# Charging current under a triangular sweep: the assumption that the redox current leaves it alone

A double layer of capacitance $C$ behind a resistance $R$ draws the current $vC$ on a potential ramp of rate $v$, once the transient of time constant $\tau=RC$ has died away. This page examines one assumption in that result: that the current of a dissolved redox couple, which flows through the same $R$, does not change the charging current. When the assumption is dropped, the first correction is

$$\frac{\delta i_c}{i_0}=-R\,\frac{di_F}{dE},$$

the slope of the redox wave times the series resistance.

## Conventions

- Oxidation current is positive. A positive-going ramp gives a positive charging current.
- $E(t)$ is the applied potential and $\phi(t)$ the potential across the interface. The difference $E-\phi$ is the ohmic drop.
- $i_c$ is the charging current, $i_F$ the redox (faradaic) current, and $i=i_c+i_F$ the current in the external lead.
- $T$ is the duration of one half-cycle, so the sweep covers a window $\Delta E=vT$.
- $V_\mathrm{th}=k_B\vartheta/e$ is the thermal voltage at temperature $\vartheta$.
- $R$ and $C$ are constants.

## The result with the assumption in place

Without a redox couple the whole current charges the double layer. The potentials add up to

$$E=\phi+Ri_c,\qquad i_c=C\,\frac{d\phi}{dt}.$$

Differentiating the first relation and multiplying by $C$ gives, on a positive-going half-cycle,

$$\tau\,\frac{di_c}{dt}+i_c=vC.$$

The solution is $vC$ plus a multiple of $e^{-t/\tau}$, with $t$ counted from the turning point. In the periodic state the next half-cycle repeats the current with the opposite sign, so $i_c(T)=-i_c(0)$. This fixes the multiple:

$$i_0(t)=vC\left[1-\frac{2e^{-t/\tau}}{1+e^{-T/\tau}}\right].$$

The average over the half-cycle, divided by $v$, is the apparent capacitance

$$C_\mathrm{app}=C\left[1-\frac{2\tau}{T}\tanh\frac{T}{2\tau}\right].$$

For $t\gg\tau$ the bracket in $i_0$ tends to 1 and $i_0$ to $vC$. A first sweep that starts from rest has $i_0=vC(1-e^{-t/\tau})$ and reaches the same plateau.

## Where the assumption enters

With a redox couple present, the interface has two parallel paths: the capacitance and the electron transfer. Both currents pass through $R$:

$$E=\phi+R\,(i_c+i_F),\qquad i_c=C\,\frac{d\phi}{dt}.$$

Differentiating as before gives

$$\tau\,\frac{di_c}{dt}+i_c=C\,\frac{dE}{dt}-\tau\,\frac{di_F}{dt}.$$

The last term is the one that the simple result lacks. The assumption therefore enters at the voltage balance, where $Ri_F$ is left out. It does not require that $i_F$ be small or absent; a constant $i_F$ shifts $\phi$ by a constant and leaves $i_c$ as it was. What matters is how fast $i_F$ changes.

The physical chain is short. While the redox current rises, the ohmic drop grows. The interface then climbs more slowly than the applied ramp, and a slower climb draws less charging current. While the redox current falls, the interface climbs faster than the ramp, and the charging current exceeds $vC$.

## The first correction

Take $R$ as the small quantity, with $C$, $v$ and the concentration fixed, and look at times many $\tau$ after a turning point. The redox current is taken to be smooth there.

1. At order zero in $R$ the interface follows the source, $\phi=E$. The charging current is $vC$ and the redox current is $i_F^{(0)}(t)$, the wave without ohmic drop.
2. At order one, these currents produce the drop $R\,(vC+i_F^{(0)})$. Hence $\phi=E-RvC-Ri_F^{(0)}$.
3. The term $RvC$ is constant in time. Differentiating and multiplying by $C$ gives

$$i_c=vC-RC\,\frac{di_F^{(0)}}{dt}.$$

The ohmic drop also changes $i_F$ itself by an amount of order $R$. In $i_c$ that change is multiplied by another factor $R$, so it belongs to the second order. This is why the wave without ohmic drop suffices here.

Along a ramp $di_F/dt=(dE/dt)(di_F/dE)$, where the slope is taken on the branch being swept. Dividing by $i_0=C\,dE/dt$ gives the formula at the top of the page, valid for both sweep directions. The capacitance has cancelled: the relative correction depends on $R$ and on the slope of the wave.

### Check with a leak

Replace the redox couple by a conductance $G$ across the interface, so that $i_F=G\phi$. For $E=vt$ the long-time solution of the voltage balance is

$$\phi=\frac{vt}{1+RG}-\frac{RCv}{(1+RG)^2},\qquad i_c=\frac{vC}{1+RG}.$$

To first order in $R$ this is $vC(1-RG)$. The slope formula gives the same, since $di_F/dE=G$ at order zero.

### The same correction seen as a delay

Adding $i_F+\tau\,di_F/dt$ to both sides of the equation for $i_c$ gives an equation for the external current:

$$\tau\,\frac{di}{dt}+i=C\,\frac{dE}{dt}+i_F.$$

The solution, after the starting transient, is

$$i(t)=i_0(t)+\frac1\tau\int_0^\infty e^{-u/\tau}\,i_F(t-u)\,du.$$

For a given $i_F$, the external lead thus carries a smoothed copy of it. The weight $e^{-u/\tau}/\tau$ has the mean $\tau$, so to first order in $\tau$ the integral is $i_F(t)-\tau\,di_F/dt$, or $i_F(t-\tau)$. The missing charging current and the late arrival of the redox signal are the same effect. On the potential axis the delay is $v\tau$.

## The slope of a reversible wave

To put a size on the correction we need $di_F/dE$. The premises are a one-electron couple, Nernstian at the surface, with equal diffusion coefficients $D$ for both forms; planar semi-infinite diffusion; and a first positive-going sweep into a solution that holds the reduced form at concentration $c$. The sweep starts far negative of the formal potential $E^0$.

Let $x=(E-E^0)/V_\mathrm{th}$. Equal diffusion coefficients keep the sum of the two surface concentrations at $c$, and the Nernst equation sets their ratio to $e^x$. The oxidised form therefore has the surface concentration $c\,\theta$, with $\theta=1/(1+e^{-x})$. Diffusion ties this to the current through the electrode of area $A$:

$$\frac{1}{\sqrt\pi}\int_{-\infty}^{t}\frac{i_F(u)}{\sqrt{t-u}}\,du=FAc\sqrt D\;\theta(t).$$

This is Abel's integral equation. Its inversion, with $x$ as the variable, reads

$$i_F=i_s\,g(x),\qquad i_s=FAc\sqrt{\frac{Dv}{V_\mathrm{th}}},$$

$$g(x)=\frac{1}{\sqrt\pi}\int_{-\infty}^{x}\frac{\theta'(y)}{\sqrt{x-y}}\,dy,\qquad \theta'(y)=\frac{1}{4\cosh^2(y/2)}.$$

The substitution $y=x-s^2$ removes the singularity at the upper end:

$$g(x)=\frac{2}{\sqrt\pi}\int_0^\infty\theta'(x-s^2)\,ds.$$

The slope $g'(x)$ follows by differentiating under the integral. Numerical evaluation gives three points that matter:

| Point on the wave | $x$ | $g$ or $g'$ |
|---|---|---|
| steepest rise | −0.731 | $g'_+=$ 0.152 |
| peak | 1.11 | $g_p=$ 0.446 |
| steepest fall after the peak | 2.59 | $g'_-=$ −0.0603 |

Since $di_F/dE=i_s\,g'(x)/V_\mathrm{th}$, the correction becomes

$$\frac{\delta i_c}{i_0}=-\rho\,g'(x),\qquad \rho=\frac{R\,i_s}{V_\mathrm{th}}.$$

The number $\rho$ is the ohmic drop of the current scale $i_s$, counted in thermal voltages. It grows as $c\sqrt v$.

At the foot of the wave the formula becomes simpler still. There $\theta'\approx e^y$, and the integral gives $g\approx e^x$, so $g'\approx g$. The relative loss of charging current is then $Ri_F/V_\mathrm{th}$: the ohmic drop of the redox current itself, in thermal voltages.

## Size for glassy carbon with dilute ferrocene

We model the glassy carbon electrode by a constant capacitance of 20 µF/cm², and the 0.1 mM ferrocene by the reversible couple above. The temperature is 298 K. Three further parameters are assumed: an electrode area of 0.07 cm², a series resistance of 500 Ω, and a diffusion coefficient of 2 × 10⁻⁵ cm²/s. The results below belong to this model.

The capacitance is $C=$ 1.40 µF and the time constant $\tau=$ 0.700 ms. With a window of 0.5 V centred on $E^0$ and a sweep rate of 0.1 V/s, the ramp reaches $E^0$ after 3570 time constants. The starting transient has then decayed, and $i_0=vC=$ 0.140 µA.

At this sweep rate the current scale is $i_s=$ 5.96 µA, which gives $\rho=$ 0.116. The consequences are:

- **On the rising flank**, 18.8 mV before $E^0$, the charging current is lower than $vC$ by 1.76 %.
- **At the peak** the slope is zero, and so is the first correction.
- **On the falling flank**, 66.6 mV beyond $E^0$, the charging current is higher than $vC$ by 0.699 %.
- **As a delay**, the effect shifts the redox signal by $v\tau=$ 0.0700 mV.

The table repeats the calculation for three sweep rates. The peak current is $i_p=g_p\,i_s$, the value without ohmic drop.

| $v$ (V/s) | $\rho$ | largest loss of $i_c$ (% of $vC$) | largest gain of $i_c$ (% of $vC$) | $vC/i_p$ (%) | largest loss of $i_c$ (% of $i_p$) |
|---|---|---|---|---|---|
| 0.01 | 0.0367 | 0.557 | 0.221 | 1.66 | 0.00927 |
| 0.1 | 0.116 | 1.76 | 0.699 | 5.26 | 0.0927 |
| 1 | 0.367 | 5.57 | 2.21 | 16.6 | 0.927 |

All entries for the correction are first-order values in $R$. In each row the largest loss stays below a tenth of $vC$.

All three curves cross zero at the same potential, the peak of the redox current, with a loss of charging current before it and a smaller, broader gain after it. They show the first-order correction $\delta i_c/i_0$ along the first positive-going sweep for the three sweep rates of the table, with $R=$ 500 Ω and $c=$ 0.1 mM held fixed.

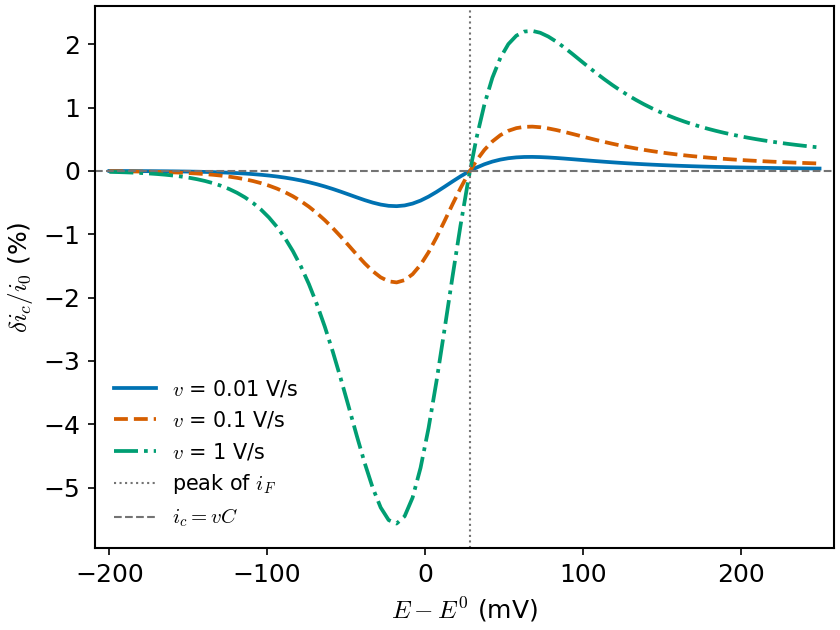

## What happens to the apparent capacitance

Averaging $i_c=C\,d\phi/dt$ over a positive-going half-cycle needs the end values of $\phi$ and nothing in between:

$$\frac{1}{vT}\int_0^T i_c\,dt=\frac{C\,[\phi(T)-\phi(0)]}{vT}=C\left[1-\frac{R\,[i(T)-i(0)]}{\Delta E}\right].$$

No expansion has been made here. Without a redox couple, $i(T)=-i(0)=vC\tanh(T/2\tau)$, and the expression returns the $C_\mathrm{app}$ given earlier. With a couple, the end values of $i_F$ add the term

$$\frac{\delta C_\mathrm{app}}{C}=-\frac{R\,[i_F(T)-i_F(0)]}{\Delta E},$$

to first order in $R$. The loss on the rising flank and the gain on the falling flank largely cancel if the window ends well beyond the peak. What survives is set by the redox current still flowing at the turning point.

For the first sweep of the model at 0.1 V/s, this term lowers the average by 0.109 %. The periodic formula without a redox couple gives a deficit of 0.0280 % for the same window. The redox term is thus the larger of the two in this case, although both are small. In the periodic state the same relation holds with the values of $i_F$ that belong to that state; the number quoted here is for the first sweep.

This $C_\mathrm{app}$ is built from the charging current. An average of the external current would also contain the charge passed by the redox reaction.

## What happens to the ratio of charging to peak current

On the plateau $i_0=vC$, the ratio to the diffusive peak current is

$$\frac{vC}{i_p}=\frac{C/A}{g_p\,F\,c}\sqrt{\frac{V_\mathrm{th}\,v}{D}}\;\propto\;\frac{\sqrt v}{c}.$$

The proportionality needs $t\gg\tau$ at the peak; otherwise the bracket in $i_0$ brings in a further dependence on $v$. The correction derived here vanishes at the peak of the redox current, so it leaves the numerator of the ratio unchanged at first order.

On the flanks, two scalings compete:

- Relative to $vC$, the correction grows as $c\sqrt v$.
- Relative to $i_p$, it is $-(v\tau/V_\mathrm{th})\,g'(x)/g_p$. This grows as $v$ and does not depend on $c$.

Dilution therefore makes the charging current a larger share of the signal and, at the same time, makes its relative distortion by the redox current smaller. A faster sweep raises both.

## Using the correction

**From a recorded curve.** Away from the turning points $vC$ is constant, so the slope of the recorded current equals $di_F/dE$ at order zero in $R$. Multiply that slope by $R$ to get the relative loss of charging current at that potential.

**To choose a resistance.** Suppose the charging current may deviate from $vC$ by at most 1 % anywhere on the wave. Setting $\rho\,g'_+$ equal to this limit gives

$$R_\mathrm{max}=\frac{V_\mathrm{th}}{g'_+\,i_s}\times\text{limit}.$$

For the model at 0.1 V/s this is 284 Ω. The rising flank sets the limit because $g'_+$ exceeds the magnitude of $g'_-$.

**To subtract a background.** Subtracting $vC$ from the external current leaves $i_F+\delta i_c$, which is $i_F(t-\tau)$ to first order in $\tau$. The redox current in this expression is the one at the actual interface potential $\phi$. Relating it to $E$ calls for the ohmic drop $Ri$ as a separate step.